# Writing a high level with a boosted wordline: how the write time responds

An n-channel access transistor joins a bitline held at $V_{DD}$ to a storage node of capacitance $C_s$ and voltage $V_{SN}$. Its gate, the wordline, is at $V_{PP}$, and its threshold is $V_T$. For a square-law device with transconductance factor $b$ and overdrive $a=V_{PP}-V_{DD}-V_T>0$, the deficit $y=V_{DD}-V_{SN}$ falls from $y_0$ to $y$ in the time

$$t=\frac{C_s}{ba}\,\ln\frac{y_0\,(y+2a)}{y\,(y_0+2a)}. \tag{1}$$

For $a\to0$ the decay becomes algebraic. In which direction, and by how much, does $t$ move when one condition is changed?

## Comments on the statement

**At "square-law device".** The premises are a long, quasi-static channel with constant mobility $\mu$ and constant threshold, a wordline that stands at $V_{PP}$ from time zero, and a bitline that is an ideal voltage source. The capacitance $C_s$ is constant, its counter electrode is at a fixed potential, and the channel current is the sole current into the node.

Where the channel potential is $V$, the mobile charge per area has the magnitude $C_{ox}(V_{PP}-V_T-V)$ if this is positive, and is zero otherwise; $C_{ox}$ is the gate capacitance per area. For a channel of width $W$ and length $L$, define $b=\mu C_{ox}W/L$. Let $u$ be the deficit at an intermediate moment, so that $y\le u\le y_0$. Integrating the drift current along the channel gives

$$I(u)=b\int_{V_{DD}-u}^{V_{DD}}(V_{PP}-V_T-V)\,dV=b\,u\left(a+\frac u2\right). \tag{2}$$

**At "overdrive".** During this write the storage node is the source. The gate-source overdrive is therefore $a+u$, and it shrinks as the node rises. The constant $a$ is the overdrive at the bitline end of the channel. The drain-source voltage $u$ is less than $a+u$, so the transistor stays in the triode region throughout.

**At "falls from $y_0$ to $y$".** Charge conservation reads $C_s\,du/dt=-I(u)$. Separating the variables and splitting into partial fractions,

$$t=\int_y^{y_0}\frac{C_s\,du}{I(u)}=\frac{C_s}{ba}\int_y^{y_0}\left(\frac1u-\frac1{u+2a}\right)du, \tag{3}$$

which is (1). With $\tau=C_s/(ba)$, solving for the deficit gives

$$y(t)=\frac{2a\,y_0\,e^{-t/\tau}}{2a+y_0\,(1-e^{-t/\tau})}. \tag{4}$$

The deficit is positive at every finite time. A write time therefore needs a stated tolerance, and from here on $y$ denotes that tolerance.

**At "becomes algebraic".** The prefactor $1/a$ in (1) causes no divergence, because the logarithm vanishes in proportion to $a$. Using $1-e^{-t/\tau}\to bat/C_s$ in (4) gives the limit

$$y=\frac{y_0}{1+b\,y_0\,t/(2C_s)},\qquad t=\frac{2C_s}{b}\left(\frac1y-\frac1{y_0}\right). \tag{5}$$

**At "one condition is changed".** A prime marks a value after the change. Two rules follow from (3) and give predictions without a new integration.

*Averaging rule.* If the current changes from $I$ to $I'$ while $C_s$, $y_0$ and $y$ stay fixed, each time element $C_s\,du/I$ is multiplied by $I/I'$. Hence $t'/t$ is the average of $I/I'$ over the duration of the original write. For a change of overdrive this factor is

$$\rho(u)=\frac{I}{I'}=\frac{2a+u}{2a'+u}. \tag{6}$$

It is monotonic in $u$, so $t'/t$ lies between $\rho(y)$ and $\rho(y_0)$.

*Slice rule.* The current grows with $u$. Passing from a deficit $u_2$ to a smaller one $u_1$ therefore takes a time between $C_s(u_2-u_1)/I(u_2)$ and $C_s(u_2-u_1)/I(u_1)$.

## The reference cell

Take a trench cell of 40 fF at a supply of 3.3 V. The node starts at ground, so $y_0=V_{DD}$, and the tolerance is 0.1 V. The access transistor has the assumed parameters $V_T$ = 1 V and $b$ = 0.05 mA/V², and the wordline has an assumed level of 5 V. All results below are those of this model cell, and each change starts from it.

The overdrive is 0.70 V, the time constant $\tau$ is 1.14 ns, and (1) gives $t$ = 2.69 ns.

**Where the time goes.** The two terms of (2) are equal at $u=2a$. By (1), reaching that deficit takes $\tau\ln[2y_0/(y_0+2a)]$, which is less than $\tau\ln2$ for any $y_0>2a$. In the reference cell this first stage covers 59 % of the voltage swing in 14 % of the time. The averaging rule thus gives most of its weight to deficits below $2a$, where the term containing $a$ carries the larger part of the current.

## Change 1: a larger capacitor or a wider transistor

*Reasoning.* The integrand of (3) is proportional to $C_s/b$ at every deficit. Multiplying $C_s$ by a factor $f$ multiplies $t$ by $f$. Multiplying the width, and with it $b$, by $f$ divides $t$ by $f$.

*Calculation.* For $f$ = 1.25, the larger capacitor needs 3.36 ns, and the wider transistor needs 2.15 ns.

## Change 2: a higher wordline level or a higher threshold

*Reasoning.* Both voltages enter through $a$, with opposite signs. Raising $V_{PP}$ by 0.2 V increases the current at every deficit and shortens the write; by (6), $t'/t$ lies between 0.789 and 0.922. Raising $V_T$ by the same amount lengthens it, with $t'/t$ between 1.09 and 1.36.

The integrand of (3) is proportional to $1/(a+u/2)$, a convex function of $a$. The time lost to the higher threshold must therefore exceed the time gained from the higher wordline.

*Calculation.* Equation (1) gives 2.23 ns for the higher wordline, a ratio of 0.829, and 3.41 ns for the higher threshold, a ratio of 1.27. The gain is 0.460 ns and the loss is 0.722 ns.

For small changes, differentiating (1) gives the sensitivity

$$S=-\frac{\partial\ln t}{\partial\ln a}=1-\frac{2C_s}{bt}\left(\frac1{y+2a}-\frac1{y_0+2a}\right). \tag{7}$$

By (6), $S$ is also the time average of $2a/(2a+u)$, so $0<S<1$. Here $S$ = 0.730. The write time responds more weakly than its prefactor $1/a$, because the quadratic term of the current does not depend on $a$.

## Change 3: half the tolerance

*Reasoning.* The write now includes the extra stretch from $y$ to $y/2$. The linear current $bau$ would cover it in $\tau\ln2$. On this stretch the current (2) is larger than the linear one by a factor of at most $1+y/(2a)$. The added time lies between 0.739 ns and 0.792 ns.

*Calculation.* The difference of two values of (1) is

$$t'-t=\tau\ln\frac{y+4a}{y+2a},$$

which is 0.753 ns. The write takes 3.44 ns.

## Change 4: a node that starts at half the supply

*Reasoning.* The stretch from $V_{DD}$ to $V_{DD}/2$ drops out. It is about half of the swing, but it carries the largest currents. The slice rule puts the saving between 0.170 ns and 0.525 ns, less than a quarter of $t$.

*Calculation.* With $y_0'=V_{DD}/2$, equation (1) gives 2.39 ns. The saving is 0.298 ns, or 11 %. Halving the initial deficit thus moves the write time less than halving the tolerance does.

## Change 5: a higher supply

*Reasoning.* Let the supply rise by $\Delta$ = 0.3 V, with the node still starting at ground and the tolerance unchanged in volts. The sign of the response depends on how the wordline level is tied to the supply.

Split the new write into two parts. The added slice from $y_0+\Delta$ to $y_0$ takes a positive time below $C_s\Delta/I'(y_0)$. The remaining part obeys the averaging rule. With $\rho_{\min}$ and $\rho_{\max}$ the smaller and the larger of $\rho(y)$ and $\rho(y_0)$,

$$\rho_{\min}<\frac{t'}{t}<\rho_{\max}+\frac{C_s\Delta}{t\,I'(y_0)}. \tag{8}$$

If $V_{PP}$ is fixed, the overdrive falls by $\Delta$ and both parts lengthen the write. If $V_{PP}-V_{DD}$ is fixed, then $\rho=1$ and the slice is the whole effect. If $V_{PP}/V_{DD}$ is fixed, the overdrive rises by $(V_{PP}/V_{DD}-1)\Delta$ and the two parts compete. In this last case the upper limit in (8) is below 1 for the reference cell, so the write becomes faster.

*Calculation.* Equation (1) with the new overdrive and $y_0'=y_0+\Delta$ gives the last two columns.

| Held fixed | $a'$ (V) | Range of $t'/t$ from (8) | $t'/t$ | $t'$ (ns) |
|---|---|---|---|---|
| $V_{PP}$ | 0.400 | 1.146 to 1.680 | 1.484 | 3.99 |
| $V_{PP}-V_{DD}$ | 0.700 | 1 to 1.012 | 1.011 | 2.72 |
| $V_{PP}/V_{DD}$ | 0.855 | 0.829 to 0.949 | 0.872 | 2.35 |

## Change 6: a threshold that rises with the channel potential

*Reasoning.* Replace the constant threshold by $V_T+\kappa V$, a linear body effect with an assumed coefficient $\kappa$ = 0.1. The channel loses charge wherever $V>0$, so the write slows down. A uniform threshold shift of $\kappa V_{DD}$ would remove more charge still. The new time therefore lies between the reference value and the result of (1) for the overdrive $a_\kappa=a-\kappa V_{DD}$ = 0.37 V, which is 4.16 ns.

Averaged over the channel potentials, the threshold rise is $\kappa(V_{DD}-u/2)$. It approaches the uniform shift at the small deficits where most of the time is spent, which points to the upper part of that range.

*Calculation.* The integral in (2) becomes

$$I'(u)=b\,u\left[a_\kappa+\frac{(1+\kappa)\,u}{2}\right].$$

For $a_\kappa>0$ this has the form (2) with $b'=(1+\kappa)b$ and $a'=a_\kappa/(1+\kappa)$. Equation (1) then gives 4.02 ns, a ratio of 1.49.

## Change 7: the boost is withdrawn

*Reasoning.* First lower the wordline to $V_{DD}+V_T$ = 4.3 V, so that $a'=0$. The factor (6) becomes $1+2a/u$ and grows from 1.42 at the start to 15 at the end. The integrand of (3) is now $2C_s/(bu^2)$, which is concentrated at the lower limit. Extending the upper limit to infinity overestimates the time by the fraction $y/y_0$ of the estimate and predicts a value just under $2C_s/(by)$ = 16 ns.

*Calculation.* Equation (5) gives 15.5 ns, or 5.77 times the reference value. Halving the tolerance now adds $2C_s/(by)$, which more than doubles the write time; with the boost it added 0.753 ns.

How does the write time grow as the boost is gradually withdrawn? The plot shows (1) against $V_{PP}$ for the reference cell and for Changes 3 and 4, with $C_s$, $b$, $V_T$ and $V_{DD}$ fixed: as $V_{PP}$ falls toward 4.3 V, the reference curve rises ever more steeply, but only to the finite limit of 15.5 ns. The cost of halving the tolerance grows to about a factor of two there, while starting at half the supply saves little at any wordline level shown.

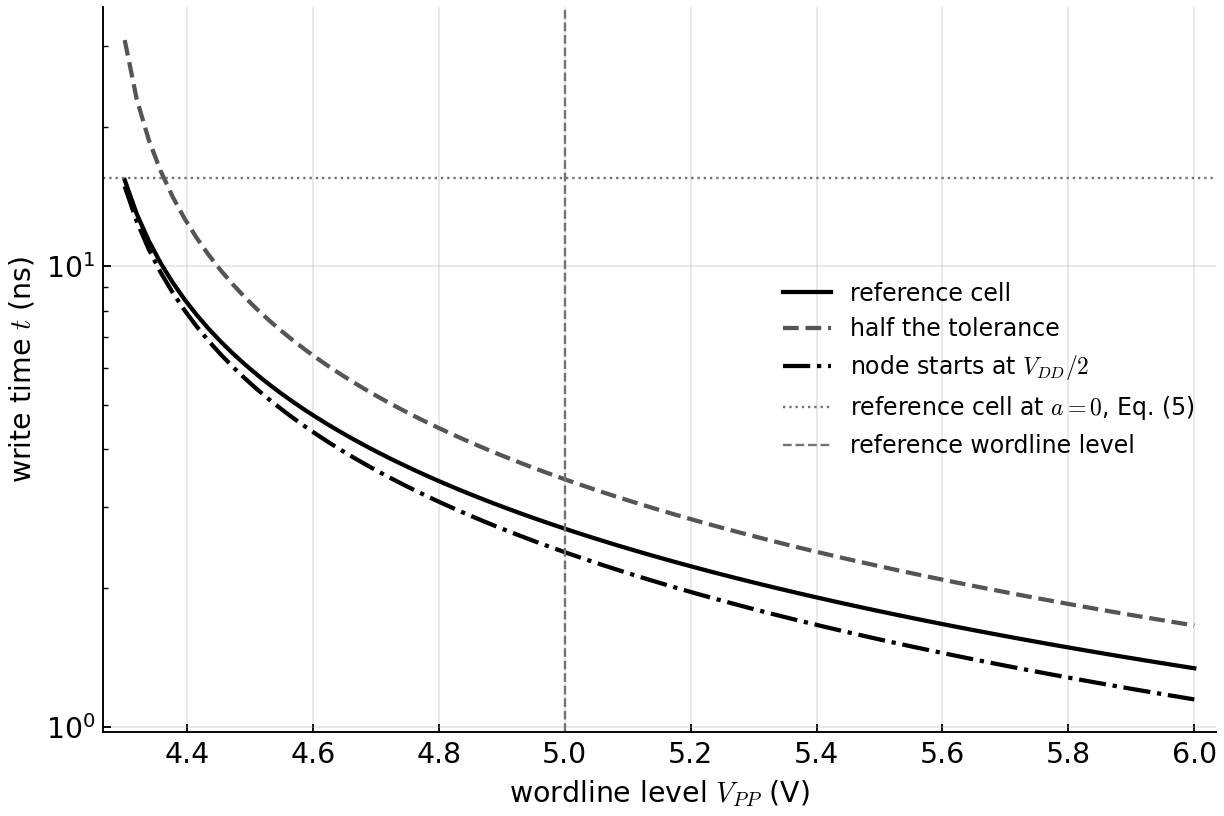

*Reasoning for a still lower wordline.* For $a'<0$ the channel charge vanishes at $V=V_{PP}'-V_T$, below the bitline voltage. The integral in (2) ends there and gives $I'=\tfrac b2(u+a')^2$ for $u>-a'$. The quantity $u+a'$ then obeys (5), and the deficit tends to $-a'$ instead of zero. A tolerance $y\le-a'$ is not reached in any finite time.

*Calculation.* With $V_{PP}'=V_{DD}$ the limiting deficit is $V_T$, which exceeds the tolerance. After the reference time of 2.69 ns the node stands at 1.83 V, on its way to 2.30 V. The boosted cell has reached 3.20 V by then.

## The inverse question: how much boost pays for a larger capacitor?

*Reasoning.* To keep the reference time with the capacitance $fC_s$ of Change 1, the time average of $\rho$ must equal $1/f$. Since $\rho$ is continuous, $\rho(u_*)=1/f$ at some deficit $u_*$ between $y$ and $y_0$. Equation (6) then gives

$$a'-a=(f-1)\left(a+\frac{u_*}{2}\right).$$

The wordline must rise by between 0.188 V and 0.588 V. Keeping $\tau$ constant would call for $(f-1)a$ = 0.175 V, which is too little.

*Calculation.* Solving (1) numerically for the overdrive gives $a'$ = 0.943 V. The wordline must rise by 0.243 V, to 5.24 V.